# Relaxation time from deep depletion in diamond

A positive gate step on p-type diamond pushes the holes back at once, while the electrons that should form the inversion layer have yet to be generated. I want the time the depletion width needs to shrink from its initial value $W_0$ to a chosen value $W$ when thermal generation is the sole supply of electrons. The expression I derive is

$$
t=\frac{N_A\tau}{n_i}\left\{\left[1+\frac{C_{ox}W_f}{\varepsilon}\right]\ln\frac{W_0-W_f}{W-W_f}+\frac{C_{ox}(W_0-W)}{\varepsilon}\right\}.
$$

## Premises and conventions

The coordinate $x$ runs from the insulator interface ($x=0$) into the diamond. I write $q>0$ for the elementary charge, $\varepsilon$ for the absolute permittivity of the semiconductor and $C_{ox}$ for the insulator capacitance per area. $V$ is the gate voltage minus the flat-band voltage, measured against the neutral bulk. My premises are:

1. The structure is one-dimensional, and $V$ is held constant after the step at $t=0$.
2. The zone $0<x<W$ has the uniform charge density $-qN_A$, where $N_A$ is the net density of ionized acceptors. Beyond $W$ the layer is neutral, with hole density $N_A$.
3. Inversion electrons form a thin sheet at $x=0$ with number per area $N$. At $t=0$ the sheet is empty, $N=0$.
4. Holes follow the potential without delay, and the insulator carries no current. Fixed interface charge is contained in the flat-band voltage.
5. Electrons come from traps in the depletion zone. There is no light, no injecting contact, no avalanche or tunnelling, and no supply from the interface or the neutral bulk.
6. The zone that generates has width $W-W_f$, where $W_f$ is the width in the final equilibrium. Each pair generated there is separated by the field, and its electron reaches the sheet.

Premise 6 is the closure of the model. It makes the net generation zero at $W=W_f$, as detailed balance demands in equilibrium. The linear form in between is assumed.

## Step 1: the generation rate per volume

I need the rate behind the symbol $\tau$. Take traps of density $N_t$ at a single level, with electron and hole capture coefficients $c_n$ and $c_p$. Let $f$ be the fraction of traps that hold an electron. In the generating zone the free carriers are swept out, so I drop the capture terms and keep emission. Detailed balance fixes the emission rates per trap as

$$
e_n=c_n n_1,\qquad e_p=c_p p_1,\qquad n_1=n_i e^{u},\qquad p_1=n_i e^{-u},
$$

where $u$ is the trap level measured from the intrinsic level in units of $k_BT$, with any degeneracy factor absorbed into it.

In steady occupancy a trap emits electrons and holes at equal rates, $e_nf=e_p(1-f)$, so $f=e_p/(e_n+e_p)$. The pair generation rate is then

$$
G=N_te_nf=\frac{N_te_ne_p}{e_n+e_p}=\frac{n_i}{\tau},\qquad
\tau=\frac{e^{u}}{c_pN_t}+\frac{e^{-u}}{c_nN_t}.
$$

This $\tau$ is the generation lifetime. It falls as $1/N_t$, which is how a defect-rich layer enters the result.

With premise 6, the sheet fills at the rate

$$
\frac{dN}{dt}=\frac{n_i}{\tau}\,(W-W_f). \tag{1}
$$

## Step 2: electrostatics at fixed gate bias

Poisson's equation in the depletion zone is $dE/dx=-qN_A/\varepsilon$, with $E(W)=0$. Hence

$$
E(x)=\frac{qN_A}{\varepsilon}(W-x),\qquad
\psi_s=\int_0^W E\,dx=\frac{qN_AW^2}{2\varepsilon},
$$

where $\psi_s$ is the potential drop across the zone. The field points into the diamond, so it drives electrons to the interface and holes to the bulk, as premise 6 needs.

By Gauss's law the gate-side charge balances the sheet and the acceptors. The insulator therefore drops $q(N+N_AW)/C_{ox}$, and the total is

$$
V=\frac{q}{C_{ox}}(N+N_AW)+\frac{qN_AW^2}{2\varepsilon}. \tag{2}
$$

At $t=0$ the sheet is empty. Equation (2) becomes a quadratic in $W_0$, whose positive root is

$$
W_0=-\frac{\varepsilon}{C_{ox}}+\sqrt{\left(\frac{\varepsilon}{C_{ox}}\right)^2+\frac{2\varepsilon V}{qN_A}}. \tag{3}
$$

Subtracting (2) at $t=0$ from (2) at a later time gives the sheet density that belongs to a width $W$:

$$
N=N_A(W_0-W)\left[1+\frac{C_{ox}(W_0+W)}{2\varepsilon}\right]. \tag{4}
$$

## Step 3: the end point

For $W_f$ I use the strong-inversion convention: in equilibrium the electron density at the interface equals the hole density in the bulk. With Boltzmann statistics the bulk electron density is $n_i^2/N_A$, so the condition reads

$$
\frac{n_i^2}{N_A}\exp\!\left(\frac{q\psi_f}{k_BT}\right)=N_A
\quad\Longrightarrow\quad
\psi_f=\frac{2k_BT}{q}\ln\frac{N_A}{n_i},\qquad
W_f=\sqrt{\frac{2\varepsilon\psi_f}{qN_A}}.
$$

I pin the final surface potential at this $\psi_f$ and assign the remaining charge to the sheet. The gate bias must be large enough that $W_0>W_f$. Otherwise there is no deep depletion to relax.

## Step 4: the rate equation for the width

Now I differentiate (2) in time with $V$ constant:

$$
0=\frac{q}{C_{ox}}\left(\frac{dN}{dt}+N_A\frac{dW}{dt}\right)+\frac{qN_AW}{\varepsilon}\frac{dW}{dt}.
$$

Multiplying by $C_{ox}/q$ and solving for the filling rate gives

$$
\frac{dN}{dt}=-N_A\left(1+\frac{C_{ox}W}{\varepsilon}\right)\frac{dW}{dt}. \tag{5}
$$

The bracket deserves a second look. If one electron in the sheet replaced one ionized acceptor, the factor would be 1. But as $W$ shrinks, the semiconductor drops less voltage, and at fixed bias the insulator must drop more. That needs extra charge on the gate, and extra electrons to balance it. From (5), the gate charge per area $Q_G=q(N+N_AW)$ grows as

$$
\frac{dQ_G}{dt}=q\,\frac{dN}{dt}\,\frac{C_{ox}W/\varepsilon}{1+C_{ox}W/\varepsilon}.
$$

So the share $C_{ox}W/(\varepsilon+C_{ox}W)$ of the collected electrons balances new gate charge, and the rest replaces acceptor charge.

Equating (1) and (5) yields

$$
\frac{dW}{dt}=-\frac{n_i}{N_A\tau}\,\frac{W-W_f}{1+C_{ox}W/\varepsilon}. \tag{6}
$$

For $W>W_f$ the right side is negative, so the width falls monotonically.

## Step 5: integration

Separating the variables in (6) and integrating from $W_0$ at time zero to $W$ at time $t$, I get

$$
t=\frac{N_A\tau}{n_i}\int_W^{W_0}\frac{1+C_{ox}w/\varepsilon}{w-W_f}\,dw .
$$

The numerator splits when I write $w=W_f+(w-W_f)$:

$$
\frac{1+C_{ox}w/\varepsilon}{w-W_f}
=\frac{1+C_{ox}W_f/\varepsilon}{w-W_f}+\frac{C_{ox}}{\varepsilon}.
$$

The first term integrates to a logarithm and the second to a length difference:

$$
\boxed{\,t=\frac{N_A\tau}{n_i}\left\{\left[1+\frac{C_{ox}W_f}{\varepsilon}\right]\ln\frac{W_0-W_f}{W-W_f}+\frac{C_{ox}(W_0-W)}{\varepsilon}\right\}\,} \tag{7}
$$

for $W_f<W\le W_0$.

As a check on the bookkeeping, the generation rate accumulated over time must equal the sheet density. The area under the falling curve $W(t)-W_f$ can be cut into a rectangle and a remainder, which gives

$$
N=\frac{n_i}{\tau}\left[(W-W_f)\,t(W)+\int_W^{W_0}t(w)\,dw\right].
$$

Evaluated with (7), this reproduces the density (4), which came from electrostatics alone.

## Step 6: reading the result

The logarithm diverges as $W\to W_f$, so a relaxation time needs a stated criterion. I define $r=(W-W_f)/(W_0-W_f)$, the fraction of the excess width that remains, and the abbreviations

$$
\theta=\frac{N_A\tau}{n_i},\qquad a=1+\frac{C_{ox}W_f}{\varepsilon},\qquad b=\frac{C_{ox}(W_0-W_f)}{\varepsilon}.
$$

Then (7) becomes

$$
t_r=\theta\left[a\ln\frac1r+b(1-r)\right]. \tag{8}
$$

This can be inverted. Dividing by $a\theta$ and rearranging gives $\ln r+(b/a)r=(b-t/\theta)/a$. With $y=(b/a)r$, the equation turns into $ye^y=(b/a)\exp[(b-t/\theta)/a]$. Its solution is the principal branch $\mathcal W$ of the Lambert function:

$$
r(t)=\frac ab\,\mathcal W\!\left(\frac ba\,e^{(b-t/\theta)/a}\right).
$$

At late times the argument tends to zero, where $\mathcal W(y)/y\to1$. The tail is therefore $r\to e^{b/a}e^{-t/(a\theta)}$, an exponential with time constant $a\theta$.

For the persistence of deep depletion, a lower bound says most. Since $a>1$ and $b>0$, equation (8) gives

$$
t_r>\theta\ln\frac1r=\frac{N_A\tau}{n_i}\ln\frac1r\qquad(0<r<1),
$$

whatever the insulator thickness. By (5), each unit of width recovered takes more than $N_A$ electrons per area, while the supply per volume is $n_i/\tau$. For a nondegenerate semiconductor with gap $E_g$ and effective densities of states $N_c$ and $N_v$,

$$
n_i=\sqrt{N_cN_v}\,e^{-E_g/2k_BT},
$$

so at given $\tau$ the scale $\theta$ carries the factor $e^{E_g/2k_BT}$. A wide gap makes it long. Defects shorten $\tau$ as $1/N_t$, which has to compete with this exponential.

## Step 7: can the traps be treated as steady?

Step 1 used steady trap occupancy, and in a wide-gap layer emission itself is slow. I have to check that it is still fast enough. With emission alone, the occupancy obeys $df/dt=e_p(1-f)-e_nf$, so it settles with the time constant $t_t=1/(e_n+e_p)$. From Step 1, $\theta=N_A(e_n+e_p)/(N_te_ne_p)$, and therefore

$$
\frac{t_t}{\theta}=\frac{N_t}{N_A}\,\frac{e_ne_p}{(e_n+e_p)^2}\le\frac{N_t}{4N_A}.
$$

The inequality holds because $(e_n-e_p)^2\ge0$. Thus $N_t\ll N_A$ justifies the steady rate on the scale $\theta$. The same condition lets me leave the trap charge out of Poisson's equation: for singly charged traps its density is at most $qN_t$, against $qN_A$ for the acceptors.

## Step 8: what a minority-carrier source changes

Suppose an electron-supplying contact adds a constant flux $s>0$ per area to the sheet. Equation (1) becomes

$$
\frac{dN}{dt}=\frac{n_i}{\tau}(W-W_f)+s\ge s .
$$

Electrostatics is unchanged, so (4) still gives the density needed to reach $W$. Integrating the inequality yields $t\le N(W)/s$. This bound contains neither $n_i$ nor $\tau$. A contact therefore removes the long time scale if its flux $s$ is large enough that $N(W)/s$ is much shorter than the thermal time (7).

## Numerical illustration: a defect-rich layer at 800 K

I use a model p-type layer of diamond type. Its material and device parameters are assumed, so the times below are results of the model. The temperature is 800 K, the gate bias above flat band is 20 V, and I ask when the fraction $r=$ 0.1 of the excess width remains.

| Assumed parameter | Value |
|---|---|
| gap $E_g$ | 5.5 eV |
| $N_c=N_v$ at the stated temperature | 10²⁰ $\mathrm{cm^{-3}}$ |
| net acceptor density $N_A$ | 10¹⁷ $\mathrm{cm^{-3}}$ |
| trap density $N_t$, level at $u=0$ | 10¹⁶ $\mathrm{cm^{-3}}$ |
| capture coefficients $c_n=c_p$ | 10⁻⁷ $\mathrm{cm^3/s}$ |
| relative permittivity of the layer | 5.7 |
| relative permittivity of the insulator | 9 |
| insulator thickness | 50 nm |

**Supply.** The intrinsic density is $n_i=$ 474 $\mathrm{cm^{-3}}$. With $u=0$ and equal coefficients, $\tau=2/(c_nN_t)=$ 2 ns. The time scale follows as $\theta=$ 4.22 × 10⁵ s.

**Trap check.** The occupancy settles with $t_t=$ 1.05 × 10⁴ s, which is the fraction 0.0250 of $\theta$. The steady rate is consistent with the parameters.

**Widths.** The final surface potential is $\psi_f=$ 4.55 V, which gives $W_f=$ 169 nm. Equation (3) gives $W_0=$ 325 nm, so the layer does start in deep depletion. The target width is $W=$ 185 nm.

**Time.** The two geometric numbers are $a=$ 6.35 and $b=$ 4.91. Equation (7) then gives

$t=$ 8.03 × 10⁶ s, or 92.9 days of 86400 s.

The depletion width sinks slowly from $W_0$ toward $W_f$, while the curve for the lower bound $\theta\ln(1/r)$ drops to $W_f$ much sooner. Both are plotted against time at 800 K and a gate bias of 20 V above flat band, with the other parameters as in the table. The vertical line marks the time at which the fraction 0.1 of the excess width remains.

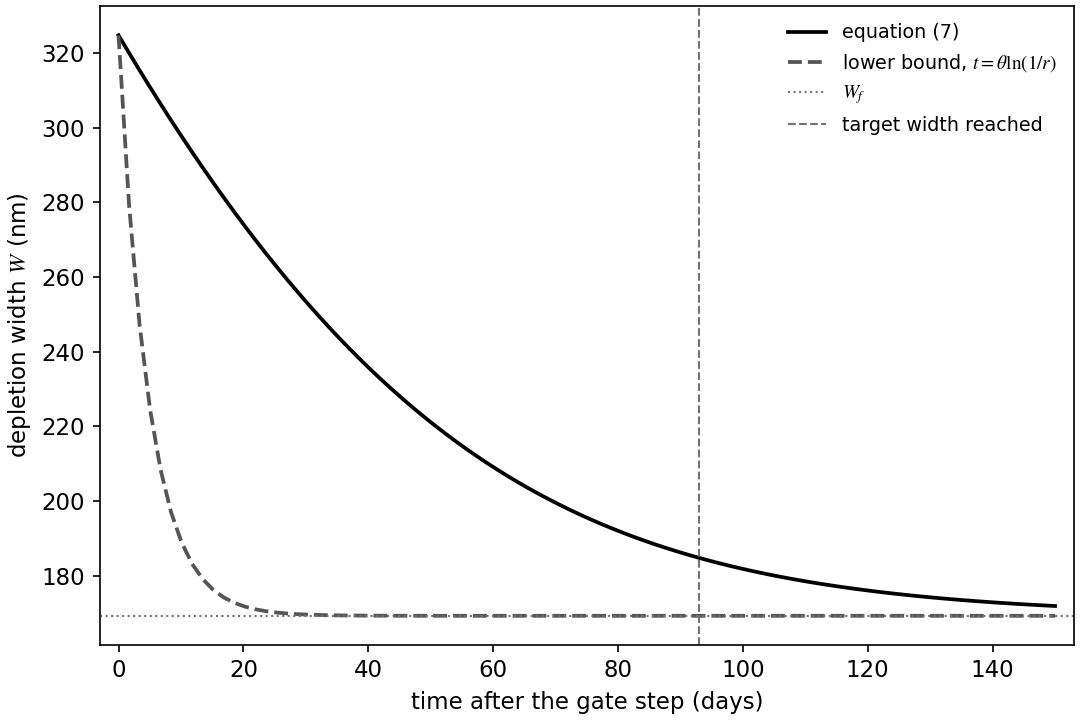

**With a source.** By (4), the sheet at the target width holds 1.27 × 10¹³ electrons per $\mathrm{cm^2}$. Thermal generation begins with a current density of 5.90 × 10⁻¹³ $\mathrm{A/cm^2}$. A contact supplying an assumed 10⁻⁶ $\mathrm{A/cm^2}$ of electrons would reach the same width within 2.03 s.

In this model, deep depletion outlasts the gate step by 92.9 days even at 800 K and with a generation lifetime of 2 ns, because the defects have so few thermally excited carriers to deliver.